# How short a period can deconvolution recover from a nitrogen depth profile?

## Question

I have a sputter depth profile of nitrogen in a thin SiON gate dielectric, which lies between a silicon gate electrode and the silicon substrate. The depth response is a normalised Gaussian with a known standard deviation $\sigma$. Before the smearing, each Fourier component of the nitrogen profile stands a factor $S$ = 100 above the noise component at the same wave number.

The Fourier transform of a Gaussian has no zeros, so I can divide by it at any wave number. What, then, sets the shortest period that I can recover? And how far does that period shrink if I average many profiles to raise $S$?

## Answer

The division restores the signal, but it multiplies the noise by the same factor. Components stand above the noise for

$$|k|<k_c=\frac{\sqrt{2\ln S}}{\sigma},\qquad\text{that is, for periods longer than}\qquad \lambda_c=\frac{2\pi\sigma}{\sqrt{2\ln S}} .$$

At fixed $\sigma$ the resolution $1/\lambda_c$ therefore grows as $\sqrt{\ln S}$. The derivation follows.

### 1. Premises and conventions

**Response.** Let $c(z)$ be the true nitrogen concentration at depth $z$ and $m(z)$ the measured one. The measurement is linear, with the same response at every depth, and it adds noise $n(z)$:

$$m(z)=\int_{-\infty}^{\infty} g(u)\,c(z-u)\,du+n(z),\qquad g(u)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-u^2/2\sigma^2}.$$

**Window.** The model repeats the layer stack with a period $L$ in depth. The wave numbers are $k_j=2\pi j/L$ with integer $j$, and the Fourier coefficient of a function $f$ of period $L$ is

$$f_j=\frac1L\int_0^L f(z)\,e^{-ik_jz}\,dz .$$

The analysis uses the components with $|j|\le J$, where $J$ is large enough that $k_J>k_c$.

**Noise.** Each noise coefficient has zero mean, $\langle n_j\rangle=0$. Its amplitude is the root-mean-square value $\nu_j=\sqrt{\langle|n_j|^2\rangle}>0$. The profile $c(z)$ is fixed, so the averages run over the noise alone.

**Signal-to-noise factor.** Before smearing, the ratio of amplitudes is the same for all components used:

$$\frac{|c_j|}{\nu_j}=S>1 .$$

This premise can be met by a simple profile. A nitrogen sheet of areal density $A$ at depth $z_0$ has $c_j=(A/L)\,e^{-ik_jz_0}$, and hence $|c_j|=A/L$ for every $j$. If $\nu_j$ has the same value $\nu$ for every $j$, then $S=A/(L\nu)$ for every $j$.

**Reconstruction.** Each $c_j$ is estimated from its own measured coefficient $m_j$, multiplied by a number that doesn't depend on the noise. No prior knowledge links one component to another.

### 2. Smearing multiplies each component by one factor

Insert the measurement equation into the definition of $m_j$ and exchange the order of integration:

$$m_j=\int_{-\infty}^{\infty}g(u)\left[\frac1L\int_0^L c(z-u)\,e^{-ik_jz}\,dz\right]du+n_j .$$

In the bracket, substitute $z'=z-u$. The exponential becomes $e^{-ik_ju}e^{-ik_jz'}$. The integrand has period $L$ in $z'$, so the shifted interval of length $L$ can be replaced by the interval from $0$ to $L$. The bracket thus equals $e^{-ik_ju}c_j$, and

$$m_j=G(k_j)\,c_j+n_j,\qquad G(k)=\int_{-\infty}^{\infty}g(u)\,e^{-iku}\,du .$$

The components don't mix, so each one can be judged separately.

### 3. The factor for a Gaussian response

Since $|u|\,g(u)$ is integrable, $G$ may be differentiated under the integral:

$$G'(k)=-i\int_{-\infty}^{\infty}u\,g(u)\,e^{-iku}\,du .$$

The Gaussian obeys $g'(u)=-u\,g(u)/\sigma^2$, which gives $u\,g(u)=-\sigma^2g'(u)$. Therefore

$$G'(k)=i\sigma^2\int_{-\infty}^{\infty}g'(u)\,e^{-iku}\,du .$$

Integrate by parts. The boundary terms vanish because $g$ vanishes at infinity, and the remaining integral is $ik\,G(k)$. Hence

$$G'(k)=i\sigma^2\,(ik)\,G(k)=-\sigma^2k\,G(k).$$

The normalisation of $g$ gives $G(0)=1$. The solution with this initial value is

$$G(k)=e^{-\sigma^2k^2/2}.$$

It is real and positive, so the smearing lowers the amplitude of a component without shifting its phase.

### 4. The cutoff

After smearing, the signal part of $m_j$ has the amplitude $G(k_j)|c_j|$, while the noise part still has the amplitude $\nu_j$. Their ratio is

$$r(k)=\frac{G(k)\,|c_j|}{\nu_j}=S\,e^{-\sigma^2k^2/2},\qquad k=k_j .$$

The component stands above the noise when $r(k)>1$. The logarithm is an increasing function, so this condition is equivalent to

$$\ln S-\frac{\sigma^2k^2}{2}>0\quad\Longleftrightarrow\quad k^2<\frac{2\ln S}{\sigma^2}\quad\Longleftrightarrow\quad |k|<k_c=\frac{\sqrt{2\ln S}}{\sigma}.$$

The last step uses $S>1$, which makes $\ln S$ positive. A component of wave number $k$ has the period $\lambda=2\pi/|k|$, so the same condition reads

$$\lambda>\lambda_c=\frac{2\pi}{k_c}=\frac{2\pi\sigma}{\sqrt{2\ln S}} .$$

At $\lambda=\lambda_c$ signal and noise are equal. In a window of length $L$ the available periods are $L/|j|$, and those with $|j|<L/\lambda_c$ pass the test.

If you ask for a ratio greater than some $\rho$ with $1\le\rho<S$, the condition $r(k)>\rho$ replaces $S$ by $S/\rho$ under the logarithm:

$$|k|<\frac{\sqrt{2\ln(S/\rho)}}{\sigma}.$$

### 5. Why division doesn't move the cutoff

Your division gives the estimate

$$\hat c_j=\frac{m_j}{G(k_j)}=c_j+n_j\,e^{\sigma^2k_j^2/2}.$$

Its mean is $c_j$, so the smearing has indeed been undone on average. The noise, however, has grown by $e^{\sigma^2k_j^2/2}$. Relative to the true component, the mean-square error is

$$\frac{\langle|\hat c_j-c_j|^2\rangle}{|c_j|^2}=\frac{\nu_j^2\,e^{\sigma^2k_j^2}}{|c_j|^2}=\frac{1}{r(k_j)^2}.$$

Compare this with leaving the component out, $\hat c_j=0$, for which the relative mean-square error is 1. Division gives the smaller error when $r>1$, and omission gives the smaller error when $r<1$. Because $r(k)$ falls as $|k|$ rises, the change occurs at $k_c$. Suppose you keep the divided components up to some wave number and set the others to zero. The summed error

$$E=\sum_{|j|\le J}\langle|\hat c_j-c_j|^2\rangle$$

is then smallest if you cut at $k_c$. This gives "recoverable" a definite meaning: including the divided component reduces the error of the reconstructed profile.

A smoother filter can lower the error, so it is worth checking what it does at the same wave number. Let $\hat c_j=w\,m_j$ with any fixed number $w$, and write $q=wG(k_j)$. Then

$$\hat c_j-c_j=(q-1)\,c_j+w\,n_j .$$

The cross terms vanish on averaging because $\langle n_j\rangle=0$. With $|w|^2\nu_j^2/|c_j|^2=|q|^2/r^2$, the relative mean-square error becomes

$$|q-1|^2+\frac{|q|^2}{r^2}=\frac{1+r^2}{r^2}\left|q-\frac{r^2}{1+r^2}\right|^2+\frac{1}{1+r^2}.$$

The right-hand side follows by completing the square. Its first term is never negative, so the least error is $1/(1+r^2)$, reached at $q=r^2/(1+r^2)$. At $k_c$, where $r=1$, the best filter passes half of the true amplitude and leaves a relative mean-square error of one half. Beyond $k_c$ it passes less than half.

The filter also leaves the signal-to-noise ratio unchanged: for $w\neq0$, the signal and noise parts of $w\,m_j$ are both multiplied by $|w|$. The cutoff is thus a property of the data under the stated premises, whichever nonzero factor you apply.

### 6. What a better signal-to-noise factor buys

Take the logarithm of $\lambda_c$ and differentiate:

$$\frac{d\lambda_c}{\lambda_c}=\frac{d\sigma}{\sigma}-\frac{1}{2\ln S}\,\frac{dS}{S}.$$

A small fractional reduction of $\sigma$ shortens the limiting period by the same fraction. A small fractional increase of $S$ shortens it by that fraction divided by $2\ln S$.

For a finite change, solve the formula for the factor needed to bring the limit to a chosen period $p$:

$$S_p=\exp\!\left(\frac{2\pi^2\sigma^2}{p^2}\right).$$

Halving $p$ multiplies the exponent by four. To halve the limiting period at fixed $\sigma$, you must therefore raise $S$ to $S^4$.

Now average $M$ profiles that share the same $c(z)$, the same $\sigma$ and the same depth scale, and whose noise is independent with equal amplitudes $\nu_j$. The variance of the averaged noise coefficient is

$$\frac{1}{M^2}\,M\nu_j^2=\frac{\nu_j^2}{M}.$$

The noise amplitude falls by $\sqrt M$ and the signal stays, so $S$ becomes $S\sqrt M$. Since $2\ln(S\sqrt M)=2\ln S+\ln M$,

$$\lambda_c(M)=\frac{2\pi\sigma}{\sqrt{2\ln S+\ln M}} .$$

Setting $\lambda_c(M)=p$ gives the number of profiles that brings the limit to the period $p$:

$$M_p=\frac{1}{S^2}\exp\!\left(\frac{4\pi^2\sigma^2}{p^2}\right)=\left(\frac{S_p}{S}\right)^2 .$$

For half the original limit, $S_p=S^4$ and hence $M_p=S^6$. Averaging does help, but its cost grows exponentially with $1/p^2$.

### 7. Numbers for the SiON film

Take your $S$ = 100 and a model stack with three assumed lengths: a response width $\sigma$ = 0.8 nm, a SiON thickness of 2 nm and a window $L$ = 10 nm. The cutoff is

$k_c$ = 3.79 nm$^{-1}$, and the limiting period is $\lambda_c$ = 1.66 nm.

In this window the highest component above the noise has the index $j$ = 6, with a period of 1.67 nm.

Two nitrogen modulations show what this means for the film:

| Modulation | Period (nm) | Signal-to-noise ratio $r$ after smearing |
|---|---|---|
| One period across the film | 2 | 4.25 |
| Two periods across the film | 1 | 3.26 × 10⁻⁴ |

The first modulation is recoverable and the second is lost in the noise.

Averaging 100 profiles lowers the limit to 1.35 nm, a reduction of 18 %. To bring the limit down to the period of the second modulation, $S$ would have to reach 3.07 × 10⁵, which takes 9.4 × 10⁶ averaged profiles. Halving $\sigma$ at the original $S$ would instead give a limit of 0.828 nm, which is below that period. In this model, then, the second modulation comes within reach of a single profile through a narrower response.

How does averaging compare with a narrower response as a way to shorten the limiting period? The plot shows $\lambda_c(M)$ for a single-profile factor $S$ = 100, with the response width $\sigma$ = 0.8 nm and with half that width, and the horizontal line marks the second modulation's period of 1 nm. The upper curve sinks slowly and meets the line only at $M$ = 9.4 × 10⁶, whereas the lower curve starts below it at $M=1$.

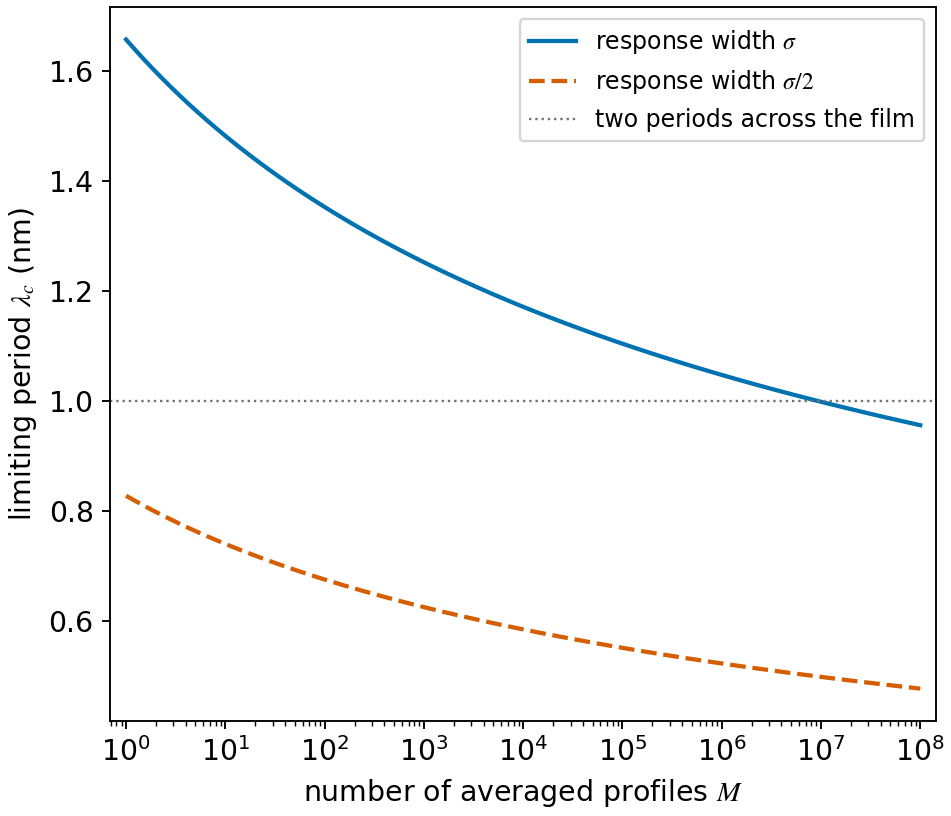

